\section*{Question: What error bar belongs on a simulated range straggling?}

I simulate Sb implantation ion by ion and take the standard deviation of the stopping depths as the range straggling. I want to quote a standard error with it. I have two model targets.

\textbf{Oxide.} An amorphous SiO$_2$ layer. The depth profile has kurtosis 3.2, on the scale where a Gaussian has 3. I describe it by the gamma density
\begin{equation}
g(z;\theta)=\frac{z^{k-1}e^{-z/\theta}}{\Gamma(k)\,\theta^{k}},\qquad z>0,
\label{eq:gamma}
\end{equation}
with assumed shape $k=$ 30 and assumed scale $\theta=$ 1 nm.

\textbf{Crystal.} A model crystal in which some ions are channelled. An assumed fraction $p=$ 0.1 of the stopped ions belongs to a deep tail, whose depth scale is larger by an assumed factor $r=$ 2:
\begin{equation}
f(z)=(1-p)\,g(z;\theta)+p\,g(z;r\theta).
\label{eq:mix}
\end{equation}

Each run has $N=$ 100000 stopped ions. Every ion enters the same undamaged target with its own random numbers, and all ions carry equal weight. I also cut the crystal run into $B=$ 100 batches of $n=$ 1000 ions and computed the straggling of each batch. The standard deviation of these batch values is 0.46 nm (a constructed reading for this example).

What is the standard error of the straggling in the crystal run, and how many ions bring it down to 1\,\% of the straggling? Does the oxide need a different answer?

\section*{Answer}

For $N$ independent stopped ions whose depths have standard deviation $s$ and kurtosis $\beta$, the large-$N$ standard error of the estimated straggling is
\begin{equation}
\mathrm{SE}(S)=s\sqrt{\frac{\beta-1}{4N}} .
\label{eq:main}
\end{equation}
The kurtosis has to be that of the profile being simulated. I first show an attempt that puts in the Gaussian value without saying so, because your batch reading exposes it.

Conventions: $m$ is the mean depth, $s^2$ the variance, and $\beta=\langle(z-m)^4\rangle/s^4$, with no 3 subtracted. The estimated straggling $S$ is defined by
\begin{equation}
S^2=\frac{1}{N-1}\sum_{i=1}^{N}(z_i-\bar z)^2 .
\label{eq:S}
\end{equation}
``Large-$N$ standard error'' means the standard deviation of the limiting normal law of $\sqrt N\,(S-s)$, divided by $\sqrt N$.

\subsection*{A wrong attempt (do not use its result)}

\textbf{This attempt is wrong. The error is located further down.}

The moments of the gamma density are $\langle z^j\rangle=\theta^j k(k+1)\cdots(k+j-1)$. For the crystal profile (\ref{eq:mix}) they become
\begin{equation}
M_j=\theta^j\,k(k+1)\cdots(k+j-1)\,\bigl(1-p+p\,r^j\bigr),
\label{eq:moments}
\end{equation}
so the straggling is $s=\sqrt{M_2-M_1^2}=$ 11.0 nm.

The run contains many independent ions, so the attempt treats the sum of squares as Gaussian statistics would:
\begin{equation}
\frac{(N-1)S^2}{s^2}\ \sim\ \chi^2_{N-1}\qquad\text{(wrong for this profile)} .
\label{eq:wrong}
\end{equation}
A $\chi^2$ variable with $N-1$ degrees of freedom has variance $2(N-1)$. Hence $\mathrm{Var}(S^2)=2s^4/(N-1)$. A small change of $S^2$ is $2s$ times the change of $S$, which gives, for large $N$,
\begin{equation}
\mathrm{SE}(S)=\frac{s}{\sqrt{2N}}\qquad\text{(wrong for this profile)} .
\label{eq:wrongSE}
\end{equation}

\textbf{Wrong answer:} the standard error in the crystal run is 0.0245 nm, and a relative standard error of 1\,\% takes 5000 ions.

\subsection*{The symptom}

The same rule can be applied to one batch. With $n$ in place of $N$, it predicts that batch stragglings scatter with standard deviation
\begin{equation}
\frac{s}{\sqrt{2n}} ,
\end{equation}
which is 0.245 nm. Your reading is 0.46 nm, larger by a factor 1.88.

Could that be bad luck with a finite number of batches? Treat the batch values as normally distributed, which is their limiting law for large $n$, as shown below. For a population of that kind the Gaussian rule does hold, so a scatter obtained from $B$ batches has a relative standard error of $1/\sqrt{2B}$, here 7.07\,\%. Measured in standard errors of the predicted scatter, the reading lies 12.4 above the prediction. Chance is a poor explanation, and the independence of the ions is a premise of the simulation. What remains is the assumed shape of the profile.

\subsection*{The faulty line}

The faulty line is (\ref{eq:wrong}). The $\chi^2$ law is the law of a sum of squares of independent \emph{normal} variables. The ions are independent, but their depths follow (\ref{eq:mix}), which is not normal.

The appeal to ``many ions'' confuses two distributions. As $N$ grows, the distribution of the estimate $S$ approaches a normal law. The distribution of a single depth stays what it was, with the same $\beta$, however many ions are run.

The damage can be seen in one quantity. The scatter of $S^2$ comes from the scatter of the squared deviations $(z-m)^2$, and for a single ion
\begin{equation}
\mathrm{Var}\bigl[(z-m)^2\bigr]=\langle(z-m)^4\rangle-s^4=(\beta-1)\,s^4 .
\label{eq:varx2}
\end{equation}
A Gaussian has $\beta=3$, which makes this $2s^4$. Equation (\ref{eq:wrong}) thus inserts $2s^4$ whatever the profile looks like.

\subsection*{The mended derivation}

Premises: the $N$ depths are independent and identically distributed, with $s>0$, a finite fourth moment and $\beta>1$. No shape is assumed.

\textbf{Step 1: split the estimate.} Put $x_i=z_i-m$, so that $\langle x_i\rangle=0$. Since $\sum(x_i-\bar x)^2=\sum x_i^2-N\bar x^2$, equation (\ref{eq:S}) becomes
\begin{equation}
S^2=A-C,\qquad
A=\frac1N\sum_i x_i^2,\qquad
C=\frac{2}{N(N-1)}\sum_{i<j}x_ix_j .
\label{eq:split}
\end{equation}
The means are $\langle A\rangle=s^2$ and $\langle C\rangle=0$, so $\langle S^2\rangle=s^2$.

\textbf{Step 2: the variance of each part.} $A$ is an average of $N$ independent terms, each with the variance (\ref{eq:varx2}). Therefore
\begin{equation}
\mathrm{Var}(A)=\frac{(\beta-1)s^4}{N} .
\end{equation}
In $C$, each product $x_ix_j$ with $i\neq j$ has mean zero and variance $s^4$. Two different pairs share at most one ion, so the product of the two contains an unshared factor of mean zero, and the pairs are uncorrelated. There are $N(N-1)/2$ pairs, which gives
\begin{equation}
\mathrm{Var}(C)=\frac{4}{N^2(N-1)^2}\,\frac{N(N-1)}{2}\,s^4=\frac{2s^4}{N(N-1)} .
\end{equation}

\textbf{Step 3: no cross term.} The covariance of $A$ and $C$ is built from averages $\langle x_l^2x_ix_j\rangle$ with $i\neq j$. At least one of $i$ and $j$ differs from $l$, and its factor averages to zero. Hence, for every $N\ge2$,
\begin{equation}
\mathrm{Var}(S^2)=s^4\left[\frac{\beta-1}{N}+\frac{2}{N(N-1)}\right] .
\label{eq:exact}
\end{equation}
With $\beta=3$ the bracket equals $2/(N-1)$, which is the $\chi^2$ result. The wrong attempt is recovered for the profile shape it had assumed.

\textbf{Step 4: from $S^2$ to $S$.} Without any expansion,
\begin{equation}
\sqrt N\,(S-s)=\frac{\sqrt N\,(S^2-s^2)}{S+s} .
\label{eq:delta}
\end{equation}
In the numerator, $\sqrt N\,C$ has variance $2s^4/(N-1)$ and tends to zero in probability. By the central limit theorem, $\sqrt N\,(A-s^2)$ tends to a normal law with variance $(\beta-1)s^4$. By (\ref{eq:exact}), $S^2$ tends to $s^2$ in probability, so the denominator tends to $2s$. Slutsky's theorem combines these limits: $\sqrt N\,(S-s)$ tends to a normal law with mean zero and variance $(\beta-1)s^2/4$. Dividing its standard deviation by $\sqrt N$ gives (\ref{eq:main}).

\subsection*{A check without random numbers}

Let each ion stop at one of two depths a distance $d$ apart, the deeper one with probability $w$. If $K$ of $N$ ions stop at the deeper depth, then
\begin{equation}
S=d\,\sqrt{\frac{K(N-K)}{N(N-1)}} ,\qquad s=d\sqrt{w(1-w)},\qquad \beta=\frac{1-3w(1-w)}{w(1-w)} .
\end{equation}
$K$ is binomially distributed, so $\langle S\rangle$ is a finite sum:
\begin{equation}
\langle S\rangle=d\sum_{K=0}^{N}\binom NK w^K(1-w)^{N-K}\sqrt{\frac{K(N-K)}{N(N-1)}} .
\end{equation}
Because $\langle S^2\rangle=s^2$, the standard deviation of $S$ is $\sqrt{s^2-\langle S\rangle^2}$.

Take $w=$ 0.1 and $N=$ 400. The finite sum gives a standard deviation of 0.06718 in units of $s$. Equation (\ref{eq:main}) gives 0.06667, and the Gaussian rule gives 0.03536. The kurtosis in the formula does the work that the Gaussian rule leaves out.

\subsection*{Back to the crystal run}

The fourth central moment follows from (\ref{eq:moments}):
\begin{equation}
\beta=\frac{M_4-4M_1M_3+6M_1^2M_2-3M_1^4}{(M_2-M_1^2)^2} .
\end{equation}
For the assumed crystal profile this is 8.26. The predicted scatter between batches is now
\begin{equation}
s\sqrt{\frac{\beta-1}{4n}} ,
\end{equation}
or 0.467 nm. It differs from your reading of 0.46 nm by less than one standard error of a scatter obtained from 100 batches. The symptom is gone.

For the full crystal run, the standard error is 0.0467 nm. To reach a relative standard error $\varepsilon$, solve (\ref{eq:main}) for $N$:
\begin{equation}
N=\frac{\beta-1}{4\varepsilon^2} .
\label{eq:N}
\end{equation}
With $\varepsilon=$ 1\,\% this gives 1.81 × 10⁴ ions to three figures, against 5000 in the wrong attempt.

Why does a small tail matter so much? Let $\Delta=rk\theta-M_1$ be the distance from the overall mean to the mean of the tail. The tail's contributions to the second and fourth central moments are
\begin{align}
T_2&=p\left[\Delta^2+k r^2\theta^2\right],\\
T_4&=p\left[\Delta^4+6\Delta^2 k r^2\theta^2+8\Delta k r^3\theta^3+(3k^2+6k)r^4\theta^4\right].
\end{align}
In this model, a fraction 0.1 of the ions supplies 70.8\,\% of the variance and 97.1\,\% of the fourth central moment. The number of tail ions fluctuates from batch to batch, and the straggling fluctuates with it.

\subsection*{How large is the error for Sb in the oxide?}

The ratio of the correct standard error to the Gaussian one is
\begin{equation}
q=\frac{s\sqrt{(\beta-1)/(4N)}}{s/\sqrt{2N}}=\sqrt{\frac{\beta-1}{2}} .
\label{eq:q}
\end{equation}
Neither $s$ nor $N$ is left in it. More ions reduce both standard errors, but they do not repair the ratio. The Gaussian rule gives too small an error bar when $\beta>3$ and too large a one when $1<\beta<3$.

The ratio $q$ is plotted for the crystal profile (\ref{eq:mix}) against the tail fraction $p$, with the shape $k=$ 30 held fixed and the tail's depth scale larger by a factor $r=$ 2 or 1.5. Both curves climb steeply when a few ions join the tail, pass a maximum, and drop below 1 before the tail holds half the ions. For $r=$ 2 the maximum lies at a smaller tail fraction than that of the crystal run, so a rarer tail can make the Gaussian rule even worse.

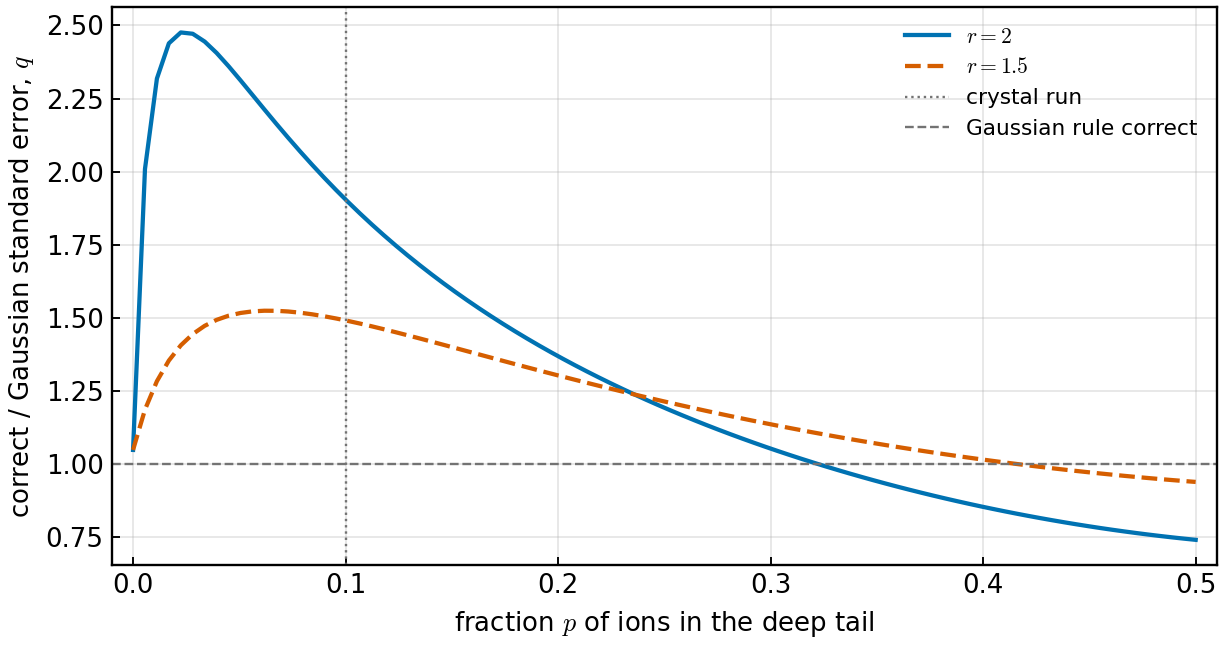

For the oxide profile, the gamma density has $s=\theta\sqrt k$ and $\beta=3+6/k$. With the assumed $k$ this reproduces your kurtosis of 3.2, and the straggling is 5.48 nm. Equation (\ref{eq:q}) then gives $q=$ 1.049. The Gaussian rule therefore understates the standard error by 4.65\,\% of its correct value. The two targets compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Oxide & Crystal \\
\hline
Kurtosis $\beta$ & 3.2 & 8.26 \\
Straggling $s$ (nm) & 5.48 & 11.0 \\
Gaussian rule, full run (nm) & 0.0122 & 0.0245 \\
Correct standard error, full run (nm) & 0.0128 & 0.0467 \\
Ratio $q$ & 1.05 & 1.90 \\
Ions for 1\,\%, Gaussian rule & 5000 & 5000 \\
Ions for 1\,\%, correct & 5500 & 1.81 × 10⁴ \\
\hline
\end{tabular}
\end{center}

The required ion number scales as $q^2$. In the oxide it rises by 10\,\% over the Gaussian rule.

Your batch test would not settle the matter in the oxide. There the excess scatter is 4.88\,\%, which is smaller than the relative standard error of 7.07\,\% that 100 batches allow. For the excess to equal two standard errors, $q-1=2/\sqrt{2B}$ must hold, so
\begin{equation}
B=\frac{2}{(q-1)^2} ,
\end{equation}
which is 840 batches to three figures. A quiet batch test with fewer batches is therefore no proof that the Gaussian rule applies.

\subsection*{Getting the error bar from the depths themselves}

If you have the simulated depths but no formula for the profile, estimate the fourth central moment by
\begin{equation}
\hat\mu_4=\frac1N\sum_{i=1}^{N}(z_i-\bar z)^4
\end{equation}
and replace $\beta s^4$ by $\hat\mu_4$ and $s$ by $S$ in (\ref{eq:main}):
\begin{equation}
\widehat{\mathrm{SE}}(S)=\sqrt{\frac{\hat\mu_4-S^4}{4NS^2}} .
\end{equation}
Under the premises above, the law of large numbers makes $\hat\mu_4$ tend to $\beta s^4$ and $S$ tend to $s$. The ratio of this estimate to (\ref{eq:main}) then tends to 1, for the oxide and the crystal alike.